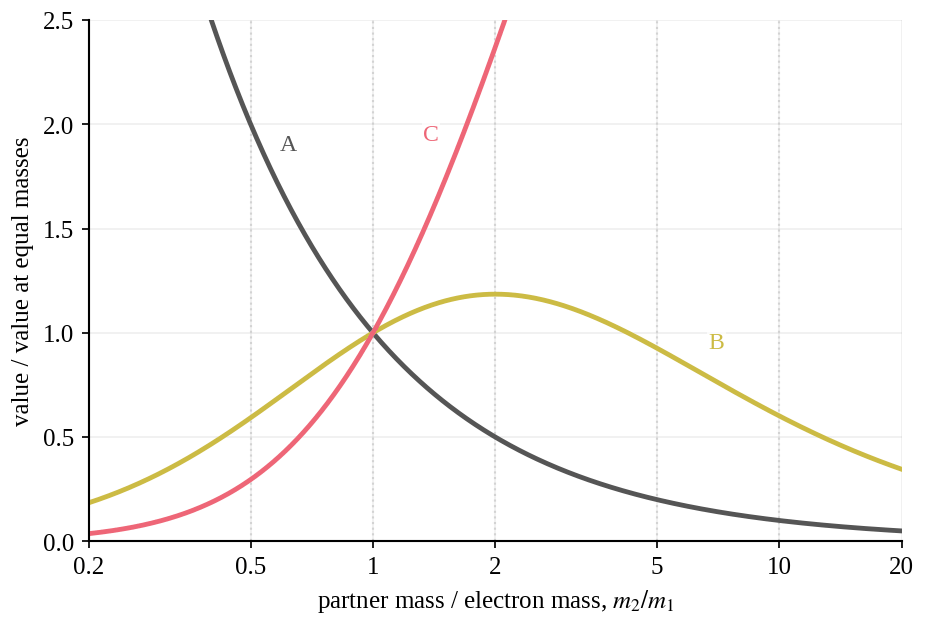

# Prediction: double the electron's mass

The curves describe a leading-order model of a hydrogen-like atom: two spin-½ particles with charges ±e and g = 2, unable to annihilate. A is the partner's magnetic moment, C the contact density, and B the ground-state spin splitting. Suppose you want the largest splitting and can choose the partner's mass $m_2$.

Now double $m_1$, keeping both axes in their original units. A stays put. C moves right by a factor of two and rises eightfold, since contact density scales as the reduced mass cubed. The splitting varies as density divided by $m_1m_2$, so **B should keep its shape, move right by a factor of two and double in height**. Its summit would reach about 2.4, just inside the frame.

## Choosing the partner

Find the mass at B's present maximum and double it: that is the new design value. Precision matters little, as missing it by a factor of two either way costs only about 15% of the splitting.

The drawn curve already contains a test. Read B at 0.5 and double it: this predicts the splitting for the heavier electron with a partner of mass 1. Exchanging the two particles' masses cannot change the splitting, so the result must match B at 2.